Shake a thing and see how far it wanders. Pull on it steadily and see how far it gives. These are separate experiments, yet the first can predict the second, even when the "thing" is a number in a calculation.

Here the numbers are atomic charges in *tert*-butanol, a small alcohol. A quantum calculation (Hartree–Fock, at an assumed geometry) gives the electric potential around the molecule. One point charge per atom is then adjusted until together they reproduce it. O is the oxygen, C0 the central carbon and C1 one of the outer carbons.

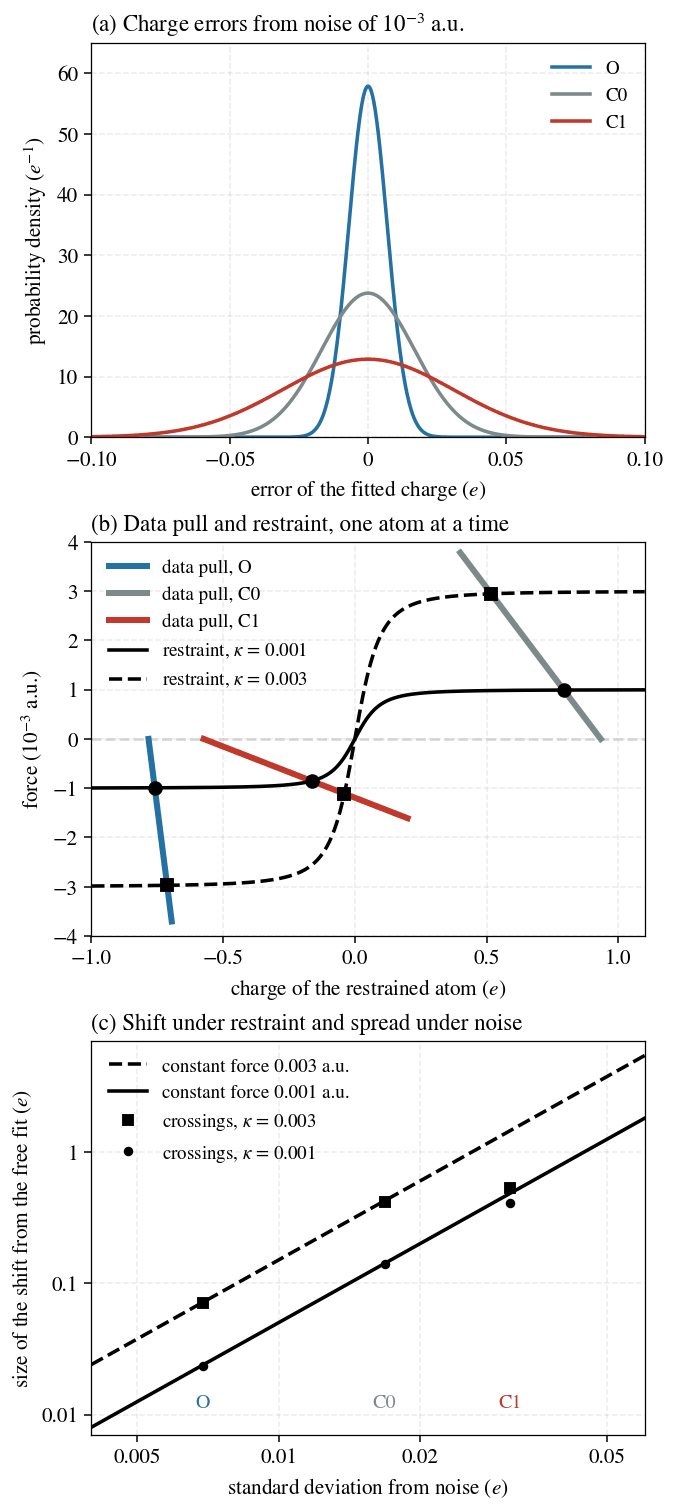

First, the shaking. Add imagined random errors to the potential, and each fitted charge scatters as in the top panel. All three bells enclose the same area, so a lower peak means a wider bell. Blue peaks near 58 and grey near 24, which makes C0's scatter about 2.4 times oxygen's.

Now the pulling. In the middle panel, a penalty drags one charge at a time towards zero while the other atoms readjust. Each coloured line shows how hard the data pull back. It starts at zero force, where the charge sits undisturbed, and the charge settles where the line meets a black curve. Under the stronger, dashed penalty, oxygen moves by about 0.07 $e$, where $e$ is the elementary charge.

How far should C0 move? Picture each charge resting in a bowl, whose height is the mismatch with the potential. Noise typically carries a charge up to the same height in every bowl. A bowl four times shallower therefore lets it wander only twice as far, but a steady pull shifts it four times as far. The shift grows as the *square* of the scatter:

$$2.4^2\approx 6,\qquad 6\times0.07\,e\approx0.4\,e.$$

Follow the grey line from its zero-force end to its square, and measure the distance along the charge axis. The pull confirms what the shaking foretold.

The straight lines in the bottom panel are this square law for a constant pull. C1 falls below them, most clearly with its square. Its scatter is about 4.5 times oxygen's, which promises a shift of $4.5^2\times0.07\,e\approx1.4\,e$. The middle panel shows what happened: the red line meets the dashed curve on its steep part, where the penalty is losing its grip because the charge is nearly zero. Read the force at that square, divide it by the full 3, and multiply 1.4 $e$ by the result. You land close to C1's square in the bottom panel. The bowl kept its shape; the pull weakened.

A microscopic bead held in a laser trap obeys the same rule: its thermal jitter reveals how far a given force will move it. For the charges, the jitter reveals how easily a penalty can overrule the data.